\section*{Series-resistance growth law for silicon epitaxy from silane}

\subsection*{Question}

Silicon grows on a flat wafer from SiH$_4$ diluted in H$_2$. The silane crosses a gas layer and then reacts at the surface by a first-order step.

(a) Find the silane flux through the gas layer. (b) Find the surface concentration and the steady flux. (c) Find the growth rate. (d) Derive its two limits and the point where they cross. (e) Find how the rate responds to each coefficient. (f) Find its pressure dependence at fixed silane mole fraction. (g) Find its temperature dependence. (h) Evaluate the results at 650 $^\circ$C and reduced pressure.

\subsection*{Premises and conventions}

The coordinate $z$ is the distance from the wafer surface into the gas. The number density of silane molecules is $C(z)$, with $C(0)=C_s$ at the surface and $C(\delta)=C_g$ at the outer edge of the layer. Fluxes are counted positive when they point toward the wafer, in molecules per area and time. The premises are as follows.

\begin{enumerate}
\item The layer has thickness $\delta$ and uniform temperature $T$, equal to that of the wafer. Silane crosses it by diffusion with a uniform coefficient $D$. Gas flow normal to the wafer is omitted, including the flow caused by released hydrogen, and so is the motion of the growing surface in the gas balance.
\item No silane is produced or consumed inside the layer, and the outer concentration $C_g$ is held fixed.
\item The surface consumes silane irreversibly at the rate $k_sC_s$ per area, where $k_s>0$ has the dimension of a velocity.
\item Each consumed SiH$_4$ molecule leaves one Si atom in the film, and no film atom is removed. The film has the uniform atom density $N$.
\item The concentration profile is steady.
\end{enumerate}

\subsection*{Solution (a): flux through the gas layer}

By Fick's law, the flux toward the wafer is
\begin{equation}
J=D\,\frac{dC}{dz}.
\label{fick}
\end{equation}
The sign is positive because $J$ is counted toward decreasing $z$, and silane diffuses from high to low concentration.

Consider a slab of gas between $z$ and $z+dz$. In the steady state its silane content is constant, and by premise 2 it contains no source or sink. The flux entering it therefore equals the flux leaving it, so $dJ/dz=0$. With uniform $D$ this becomes
\begin{equation}
\frac{d^2C}{dz^2}=0 .
\label{laplace}
\end{equation}
Two integrations give a straight line. The values at the two edges fix its constants:
\begin{equation}
C(z)=C_s+(C_g-C_s)\,\frac{z}{\delta}.
\label{profile}
\end{equation}
Insertion into (\ref{fick}) yields
\begin{equation}
J=h\,(C_g-C_s),\qquad h=\frac{D}{\delta}.
\label{gasflux}
\end{equation}
The transfer coefficient $h$ has the dimension of a velocity, as $k_s$ does, so the two can be compared directly.

\subsection*{Solution (b): surface concentration and steady flux}

The surface stores no silane in the steady state. The net gas flux to the surface therefore equals the reaction rate:
\begin{equation}
h\,(C_g-C_s)=k_sC_s .
\label{balance}
\end{equation}
Collecting the terms in $C_s$ gives $hC_g=(k_s+h)C_s$. Since $k_s+h>0$, division is allowed and the solution is unique:
\begin{equation}
C_s=\frac{h}{k_s+h}\,C_g .
\label{cs}
\end{equation}
The prefactor lies between 0 and 1, so the surface concentration is positive and lower than $C_g$. The flux follows from $J=k_sC_s$:
\begin{equation}
J=\frac{k_sh}{k_s+h}\,C_g .
\label{flux}
\end{equation}
The gas-side expression gives the same result, because
\begin{equation}
h\,(C_g-C_s)=h\,C_g\left(1-\frac{h}{k_s+h}\right)=\frac{k_sh}{k_s+h}\,C_g .
\label{backcheck}
\end{equation}

\subsection*{Solution (c): growth rate}

During a time $\Delta t$, an area $A$ consumes $JA\,\Delta t$ silane molecules. By premise 4 it gains the same number of silicon atoms. If the film thickens by $\Delta L$, the added volume $A\,\Delta L$ contains $NA\,\Delta L$ atoms. Hence
\begin{equation}
NA\,\Delta L=JA\,\Delta t .
\label{atoms}
\end{equation}
The growth rate $G=\Delta L/\Delta t$ is therefore $J/N$, and (\ref{flux}) gives
\begin{equation}
G=\frac{C_g}{N}\,\frac{k_sh}{k_s+h} .
\label{growth}
\end{equation}
This is the required growth law. Here $C_g$ counts molecules per gas volume and $N$ counts atoms per film volume, so $C_g/N$ is a pure number and $G$ is a velocity.

Taking the reciprocal shows the series structure:
\begin{equation}
\frac{1}{G}=\frac{N}{C_g}\left(\frac{1}{k_s}+\frac{1}{h}\right).
\label{series}
\end{equation}
The same flux passes through both steps, and their resistances $1/h$ and $1/k_s$ add. The drop $C_g-C_s=J/h$ drives the gas step, and the remaining concentration $C_s=J/k_s$ drives the reaction.

\subsection*{Solution (d): limits and crossing}

Define the two limiting rates
\begin{equation}
G_k=\frac{C_gk_s}{N},\qquad G_h=\frac{C_gh}{N}.
\label{limits}
\end{equation}
Dividing (\ref{growth}) by each of them gives
\begin{equation}
\frac{G}{G_k}=\frac{1}{1+k_s/h},\qquad
\frac{G}{G_h}=\frac{1}{1+h/k_s}.
\label{ratios}
\end{equation}
For $k_s/h\to0$ the first ratio tends to 1. Growth is then limited by the surface reaction, and (\ref{cs}) gives $C_s\to C_g$. For $h/k_s\to0$ the second ratio tends to 1. Growth is then limited by gas transport, and $C_s/C_g\to0$.

The limiting rates are equal when $C_gk_s/N=C_gh/N$, which means
\begin{equation}
k_s=h .
\label{cross}
\end{equation}
At this point both ratios in (\ref{ratios}) equal $1/2$:
\begin{equation}
G=\frac{G_k}{2}=\frac{G_h}{2},\qquad C_s=\frac{C_g}{2}.
\label{half}
\end{equation}
The regimes thus cross where the two resistances are equal, and the growth rate there is half of either limiting rate.

The law also bounds the rate away from the crossing. Let $G_<$ be the smaller and $G_>$ the larger of $G_k$ and $G_h$; at equality either label may be used. Equation (\ref{series}) reads $1/G=1/G_<+1/G_>$, so
\begin{equation}
G=\frac{G_<}{1+r},\qquad r=\frac{G_<}{G_>},\qquad 0<r\le1 .
\label{bound}
\end{equation}
It follows that
\begin{equation}
\frac{G_<}{2}\le G<G_< ,
\label{interval}
\end{equation}
with equality on the left at $k_s=h$. Replacing $G$ by the smaller limiting rate overestimates it by the fraction $G_</G-1=r$.

\subsection*{Solution (e): response to each coefficient}

The logarithm of (\ref{growth}) is
\begin{equation}
\ln G=\ln\frac{C_g}{N}+\ln k_s+\ln h-\ln(k_s+h),
\label{loggrowth}
\end{equation}
where each logarithm is taken of the numerical value in one fixed set of units. Differentiation with respect to $\ln k_s$, at fixed $h$, $C_g$ and $N$, gives
\begin{equation}
S_k=\frac{\partial\ln G}{\partial\ln k_s}
=1-\frac{k_s}{k_s+h}=\frac{h}{k_s+h}.
\label{sk}
\end{equation}
The same step for $h$, at fixed $k_s$, gives
\begin{equation}
S_h=\frac{\partial\ln G}{\partial\ln h}
=1-\frac{h}{k_s+h}=\frac{k_s}{k_s+h}.
\label{sh}
\end{equation}
Hence $S_k+S_h=1$. Each response equals the share of its own step in the total resistance, since
\begin{equation}
\frac{1/k_s}{1/k_s+1/h}=\frac{h}{k_s+h}=S_k .
\label{share}
\end{equation}
A small relative change in $k_s$ therefore changes $G$ by $S_k$ times that amount. At the crossing, both responses are $1/2$.

\subsection*{Solution (f): pressure at fixed mole fraction}

Three further premises are used. The gas is ideal, with silane mole fraction $x$ at the outer edge. The diffusion coefficient varies as $1/p$ at fixed temperature. The thickness $\delta$ and the coefficient $k_s$ do not depend on the total pressure $p$. Then
\begin{equation}
C_g=\frac{xp}{k_BT},\qquad h=\frac{\eta}{p},
\label{pressurelaws}
\end{equation}
where $\eta=ph$ is constant at fixed $T$. Substitution into (\ref{growth}) gives
\begin{equation}
G=\frac{xp}{Nk_BT}\,\frac{k_s\eta/p}{k_s+\eta/p}
=\frac{x\eta}{Nk_BT}\,\frac{p}{p+p^*},\qquad
p^*=\frac{\eta}{k_s}=p\,\frac{h}{k_s}.
\label{pressuregrowth}
\end{equation}
The last form results from multiplying numerator and denominator by $p/k_s$.

For $p/p^*\to0$, the rate approaches $xk_sp/(Nk_BT)$, which is proportional to pressure. For $p/p^*\to\infty$, it approaches the constant $x\eta/(Nk_BT)$, because the gain in silane density cancels the loss in diffusivity. At $p=p^*$ the definition gives $h=k_s$, which is the crossing condition. Lowering the pressure at fixed temperature and mole fraction thus moves growth toward the reaction-limited regime.

\subsection*{Solution (g): temperature at fixed pressure and mole fraction}

Let the surface coefficient follow an Arrhenius law with constant prefactor $k_0$ and activation energy $E$. Let the diffusion coefficient vary as $T^m$, with $\delta$, $N$, $p$ and $x$ fixed. Then
\begin{equation}
k_s=k_0\,e^{-E/(k_BT)},\qquad h\propto T^m,\qquad C_g\propto T^{-1}.
\label{temperaturelaws}
\end{equation}
The apparent activation energy is defined by the slope of $\ln G$ against $1/T$:
\begin{equation}
E_{\mathrm{app}}=-k_B\,\frac{d\ln G}{d(1/T)}
=k_BT\,\frac{d\ln G}{d\ln T}.
\label{eappdef}
\end{equation}
The logarithmic derivatives of the three factors are
\begin{equation}
\frac{d\ln k_s}{d\ln T}=\frac{E}{k_BT},\qquad
\frac{d\ln h}{d\ln T}=m,\qquad
\frac{d\ln C_g}{d\ln T}=-1 .
\label{logderivs}
\end{equation}
The chain rule weights the first two by $S_k$ and $S_h$, while $C_g$ enters with weight 1. This gives
\begin{equation}
E_{\mathrm{app}}=\frac{h}{k_s+h}\,E+\frac{k_s}{k_s+h}\,m\,k_BT-k_BT .
\label{eapp}
\end{equation}
It tends to $E-k_BT$ in the reaction limit and to $(m-1)k_BT$ in the transport limit.

Let $T^*$ be the temperature at which the regimes cross at the same pressure. From (\ref{temperaturelaws}), the coefficients at $T^*$ are
\begin{equation}
k_s(T^*)=k_s(T)\exp\left[\frac{E}{k_B}\left(\frac1T-\frac1{T^*}\right)\right],
\qquad
h(T^*)=h(T)\left(\frac{T^*}{T}\right)^m .
\label{scaled}
\end{equation}
Setting them equal, taking logarithms and writing $\theta=T^*/T$ gives
\begin{equation}
\ln\frac{h(T)}{k_s(T)}+m\ln\theta
=\frac{E}{k_BT}\left(1-\frac1\theta\right).
\label{tcross}
\end{equation}
The derivative of $\ln(k_s/h)$ with respect to $\ln T$ is $E/(k_BT)-m$. For $m>0$ it is positive at all temperatures below $E/(mk_B)$, so that range contains at most one crossing.

\subsection*{Solution (h): numerical illustration}

Take SiH$_4$ in H$_2$ at 650 $^\circ$C, or $T=923.15$ K, with total pressure $p=2000$ Pa and silane mole fraction $x=0.01$. The remaining parameters are assumed values of a model reactor and film:
\begin{itemize}
\item film atom density $N=50\ \mathrm{nm^{-3}}$,
\item surface coefficient $k_s=1\ \mathrm{cm\,s^{-1}}$ at this temperature,
\item diffusion coefficient $D=200\ \mathrm{cm^2\,s^{-1}}$ at this temperature and pressure,
\item layer thickness $\delta=2$ cm,
\item activation energy $E=2$ eV and diffusion exponent $m=1.75$.
\end{itemize}
The results below belong to this model.

The ideal-gas law and (\ref{gasflux}) give
\begin{equation}
C_g=\frac{xp}{k_BT}=1570\ \mathrm{\mu m^{-3}},\qquad
h=\frac{D}{\delta}=100\ \mathrm{cm\,s^{-1}} .
\label{numinputs}
\end{equation}
Since $k_s<h$, the surface reaction has the larger resistance. Equations (\ref{cs}) and (\ref{flux}) yield
\begin{equation}
\frac{C_s}{C_g}=0.990,\qquad
J=15.5\ \mathrm{nm^{-2}\,s^{-1}} .
\label{numflux}
\end{equation}
Division of the flux by $N$ gives the growth rate
\begin{equation}
G=0.311\ \mathrm{nm\,s^{-1}} .
\label{numgrowth}
\end{equation}
The limiting rates are $G_k=0.314\ \mathrm{nm\,s^{-1}}$ and $G_h=31.4\ \mathrm{nm\,s^{-1}}$. By (\ref{bound}), using $G_k$ in place of $G$ overestimates the rate by 1 percent.

At the same temperature and mole fraction, the regimes cross at $p^*=2.00 \times 10^{5}$ Pa. At the original pressure, the apparent activation energy is 1.90 eV, and the numerical root of (\ref{tcross}) gives a crossing at $T^*=1152$ K. This root lies below $E/(mk_B)$, so it is the single crossing in that range. The stated reduced-pressure condition therefore lies on the reaction-limited side of both crossings, with $G=0.311\ \mathrm{nm\,s^{-1}}$.

The growth rate follows the steep reaction limit $G_k$ on the cold side, at the right, and bends over to the nearly flat transport limit $G_h$ on the hot side, with the two limits crossing at $T^*$. The three rates are plotted against inverse temperature at fixed $p=2000$ Pa, $x=0.01$, $\delta=2$ cm and $N=50\ \mathrm{nm^{-3}}$. The coefficients $k_s$ and $h$ are scaled from their values at 650 $^\circ$C by (\ref{scaled}), with $E=2$ eV and $m=1.75$.

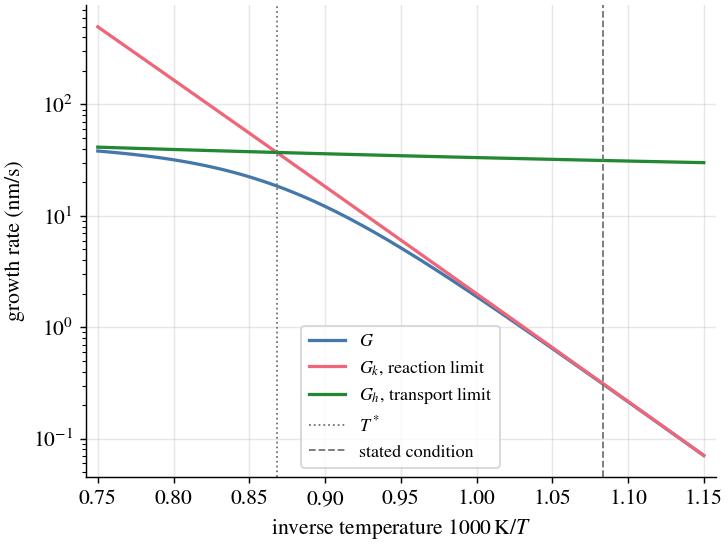

